# How a random walk finds its way around an atom

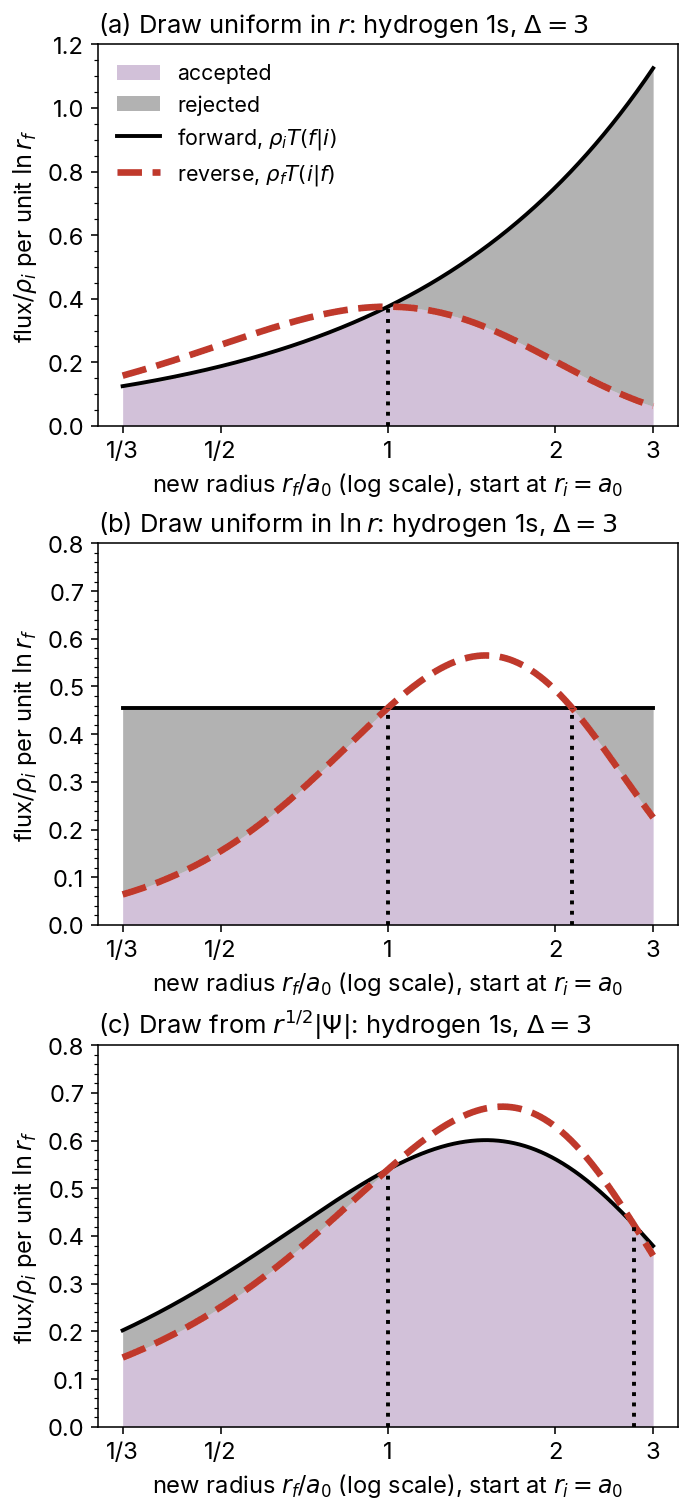

A computer can map a hydrogen atom in its lowest state by moving an electron about at random. Each move suggests a new place, then accepts or refuses it. Done properly, the electron spends its time in each region in proportion to the chance of finding it there.

Here it stands one Bohr radius from the nucleus, and the new distance may be up to three times larger or smaller. The black line shows how much traffic is suggested from here to each new distance; the dashed red line shows how much would be suggested back. To keep the two directions equal, only the lower of the two is let through. That is the purple area. Grey is wasted effort.

The panels differ only in how the new distance is drawn. Follow one jump, to the far right edge, through all three.

**Top: every distance equally likely.** Black stands near 1.1 and red near 0.06, so only about 5% of these jumps succeed. No distance is favoured: black climbs because the axis gives equal ratios equal width, and the same ratio spans more distance farther out. Three quarters of all suggestions therefore lead outward, and every refusal is among them.

**Middle: every ratio equally likely.** Halving and doubling the distance now have the same chance, and the black line is flat. At three times the distance, the chance of finding the electron in a small box of fixed size has fallen by a factor $e^{-4}$, but an equal step in ratio covers $3^3 = 27$ times more space. Together these give $27e^{-4} \approx 0.49$, which is the height of red relative to black at that edge. The same contest explains the second dotted line: every outward jump that stops short of it is accepted, although the electron is heading into thinner territory.

**Bottom: distances favoured according to the wave function.** The black line now bends into a hump much like the red one. Divide red by black at the right edge again to see how little is refused. All three recipes use the wave function to judge a jump; this one also uses it to suggest one. Where drawing from it directly is awkward, a simpler approximation can guide the suggestions, provided the acceptance test accounts for the draw actually used.

The other setting is the reach of the jump. With the middle recipe, widening it from a factor of 2 to a factor of 8 cuts the accepted share, averaged over a whole run, from 77% to 44%. Yet for the average distance from the nucleus, the number of moves worth one independent sample drops from about 12 to about 4. Short jumps are seldom refused, but they leave the electron close to where it was. Over this range, more refusals buy a faster survey of the atom.